# Current tail of an IGBT with quadratic emitter recombination

**Student:** Once the gate of an n-channel IGBT is off, the charge left in the drift region recombines with a lifetime $\tau$. Why isn't the current tail a plain exponential?

**Lecturer:** Because that charge has a second exit. Electrons also leave through the p⁺ layer at the collector terminal. This layer is the emitter of the internal pnp transistor, so I call it the emitter. The drift region is the base.

Let $x$ run from the emitter junction at $x=0$ to the edge of the depletion region at $x=W$. Currents are positive along $+x$, and $q>0$ is the elementary charge. The premises are:

1. The collector voltage is clamped and $W$ is fixed. The base adjoins the emitter directly, with no buffer layer.
2. The base is neutral and in high-level injection, so $n=p$. Its recombination rate is $p/\tau$ with constant $\tau$.
3. The channel is off and generation in the depletion region is neglected, so $I_n(W)=0$. The field there sweeps holes out, so $p(W)=0$.
4. Carriers are nondegenerate, with constant mobilities $\mu_n=b\mu_p$ and the Einstein relation, so $D_n=bD_p$.
5. The emitter is uniform, field-free, in low-level injection and much thicker than its electron diffusion length $L_E$. Its electrons follow the junction density without delay, and their stored charge is neglected.

**Student:** Then show me the second exit in an equation.

**Lecturer:** Electron continuity over the area $A$ reads

$$qA\frac{\partial p}{\partial t}=\frac{\partial I_n}{\partial x}-\frac{qAp}{\tau}.$$

Integrate from $0$ to $W$, with $Q=qA\int_0^W p\,dx$ and $I_n(W)=0$:

$$\frac{dQ}{dt}=-\frac{Q}{\tau}-I_n(0).$$

A positive $I_n(0)$ means electrons moving towards $-x$, out of the base and into the emitter.

**Student:** Why should that loss be quadratic? Minority injection into an emitter is linear in the electron density there.

**Lecturer:** It is, and that electron density is itself quadratic in the base density. With flat quasi-Fermi levels across the junction, $np/n_i^2$ is equal on both sides. On the base side $np=p_0^2$, where $p_0=p(0)$. If the emitter has hole density $p_E$, its electron density at the junction is

$$n_E=\frac{\kappa p_0^2}{p_E},$$

where $\kappa$ is the ratio of $n_i^2$ in the emitter to $n_i^2$ in the base. I take $p_0\gg n_i$ and drop the equilibrium density. The electrons decay into the emitter as $e^{-|x|/L_E}$, so their diffusion current is $qAD_En_E/L_E$, with $D_E$ their diffusion coefficient. Hence

$$I_n(0)=qAh\,p_0^2,\qquad h=\frac{\kappa D_E}{L_Ep_E}.$$

**Student:** You still have $Q$ and $p_0$, but I measure $I$.

**Lecturer:** Transport in the base connects them. With electric field $\mathcal E$,

$$I_n=qA(\mu_np\mathcal E+D_np'),\qquad I_p=qA(\mu_pp\mathcal E-D_pp').$$

The first equation, divided by $b$, gives $qA\mu_pp\mathcal E=I_n/b-qAD_pp'$. Insert this in the second and add $I_n$:

$$I=\left(1+\frac1b\right)I_n-2qAD_p\,p'.$$

In the neutral base $I$ is the same at every $x$. Now add a sixth premise: $(1+1/b)I_n\ll I$ throughout the base. To leading order the slope $p'$ is then uniform, and with $p(W)=0$

$$p=p_0\left(1-\frac xW\right),\qquad I=\frac{2qAD_pp_0}{W}.$$

The area under this profile gives $Q=qAWp_0/2$, so

$$Q=t_BI,\qquad t_B=\frac{W^2}{4D_p}.$$

**Student:** I object. You drop $I_n$ to get the straight line, yet you keep $I_n(0)$ in the charge balance.

**Lecturer:** The two equations compare it with different things. In transport, $I_n$ stands beside $I$. In the balance, $I_n(0)$ stands beside $Q/\tau=(t_B/\tau)I$, which is itself much smaller than $I$ when $t_B\ll\tau$. So it can be small in the first and matter in the second.

We can also compute what was dropped. Put the straight line into the continuity equation and use the charge balance to replace $dp_0/dt+p_0/\tau$:

$$\frac{\partial I_n}{\partial x}=qA\left(1-\frac xW\right)\left(\frac{dp_0}{dt}+\frac{p_0}{\tau}\right)=-\frac{2I_n(0)}{W}\left(1-\frac xW\right).$$

Integration with $I_n(W)=0$ gives

$$I_n(x)=I_n(0)\left(1-\frac xW\right)^2.$$

The electron current is therefore largest at the emitter, and the sixth premise becomes

$$\varepsilon=\left(1+\frac1b\right)\frac{I_n(0)}{I}\ll1.$$

Feeding $I_n(x)$ back into the transport equation once multiplies $p_0$ at given $I$ by $1-\varepsilon/3$, and $Q$ by $1-\varepsilon/6$.

**Student:** Fine. Now give me an equation for the current alone.

**Lecturer:** From the straight line, $p_0=IW/(2qAD_p)$, so

$$I_n(0)=\frac{hW^2I^2}{4qAD_p^2}=t_B\frac{hI^2}{qAD_p}.$$

Because $W$ is fixed, $t_B$ is constant and $dQ/dt=t_B\,dI/dt$. Divide the charge balance by $t_B$:

$$\frac{dI}{dt}=-\frac I\tau\left(1+\frac I{I_k}\right),\qquad I_k=\frac{qAD_p}{h\tau}.$$

At $I=I_k$ the emitter removes charge as fast as recombination in the base does.

**Student:** Where did the base width go? A wider base stores more charge at the same current.

**Lecturer:** It does, in proportion to $W^2$. At the same current $p_0$ grows as $W$, so the emitter loss also grows as $W^2$. The factor cancels. The width remains in the sixth premise, since

$$\varepsilon=\left(1+\frac1b\right)\frac{t_B}{\tau}\frac I{I_k}.$$

**Student:** The equation is nonlinear. Do we need a numerical solution?

**Lecturer:** No. Set $u=1/I$. Then

$$\frac{du}{dt}=-\frac1{I^2}\frac{dI}{dt}=\frac1\tau\left(u+\frac1{I_k}\right).$$

This is linear, and $u+1/I_k$ grows as $e^{t/\tau}$. Let $t=0$ be the start of the tail, with the channel off, the voltage clamped and $I(0)=I_0$. Then

$$\frac1I+\frac1{I_k}=\left(\frac1{I_0}+\frac1{I_k}\right)e^{t/\tau},$$

and solving for $I$ gives

$$\boxed{I(t)=\frac{I_0}{(1+I_0/I_k)\,e^{t/\tau}-I_0/I_k}}$$

The denominator is 1 at $t=0$ and grows from there, so the current stays positive and falls steadily.

**Student:** Can I read $\tau$ from the initial slope on a logarithmic plot?

**Lecturer:** Not by itself. The differential equation gives

$$-\frac{d\ln I}{dt}=\frac1\tau\left(1+\frac I{I_k}\right),$$

so the initial decay time is $\tau/(1+I_0/I_k)$. Once $I\ll I_k$, the slope tends to $-1/\tau$ and

$$I(t)\to\frac{I_0}{1+I_0/I_k}\,e^{-t/\tau}.$$

Extrapolated back to $t=0$, this line starts below $I_0$. You can use it to find $\tau$ as long as the base is still in high-level injection there.

**Student:** Put numbers in, and check your premises with them.

**Lecturer:** Take a model n-channel 4H-SiC IGBT of the 15 kV class, with a tail that starts at $I_0/A=$ 20 A/cm². The model parameters are all assumed:

| Assumed parameter | Value |
|---|---|
| Neutral base width $W$ | 15 µm |
| Base doping | 2 × 10¹⁴ cm⁻³ |
| Hole diffusion coefficient $D_p$ | 3 cm²/s |
| Mobility ratio $b$ | 8 |
| High-level lifetime $\tau$ | 5.0 µs |
| Emitter coefficient $h$ | 10⁻¹⁴ cm⁴/s |

They give $I_k/A=qD_p/(h\tau)=$ 9.61 A/cm² and $I_0/I_k=$ 2.08. The initial decay time is 1.62 µs. The boxed result then compares with a plain exponential of the same $I_0$ and $\tau$ as follows:

| $t/\tau$ | $I/A$ in A/cm² | $(I_0/A)\,e^{-t/\tau}$ in A/cm² |
|---|---|---|
| 0 | 20 | 20 |
| 1/2 | 6.67 | 12.1 |
| 1 | 3.18 | 7.36 |

To find when the current has fallen to one tenth of $I_0$, set $I=I_0/10$ in the boxed result:

$$t_{10}=\tau\ln\frac{10+I_0/I_k}{1+I_0/I_k}.$$

**Student:** And the premises?

**Lecturer:** The transit ratio is $t_B/\tau=$ 0.0375, which gives $\varepsilon=$ 0.0878 at $t=0$. It falls with $I$, so it stays below one tenth. The junction density $p_0$ starts at 3.12 × 10¹⁶ cm⁻³ and has dropped to 3.12 × 10¹⁵ cm⁻³ at $t_{10}$. On the straight-line profile, $p$ is below the doping in a fraction of the base equal to the doping divided by $p_0$. At $t_{10}$ that fraction is 0.0641, also below one tenth.

For this model device, then, $t_{10}=$ 6.83 µs, against 11.5 µs for recombination in the base alone.

Time $t$ runs along the horizontal axis of the plot, which shows the current density on a logarithmic scale for fixed $I_0/A=$ 20 A/cm², $I_k/A=$ 9.61 A/cm² and $\tau=$ 5.0 µs. With the emitter loss the current first falls more steeply than by base recombination alone, and so it reaches one tenth of $I_0$ earlier. It then merges with the late exponential, whose extrapolation to $t=0$ starts below $I_0$.

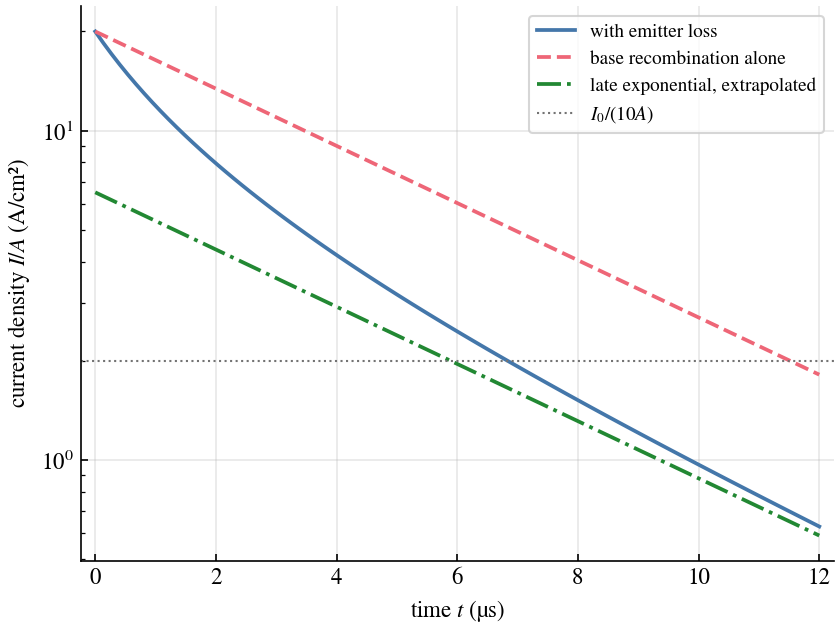

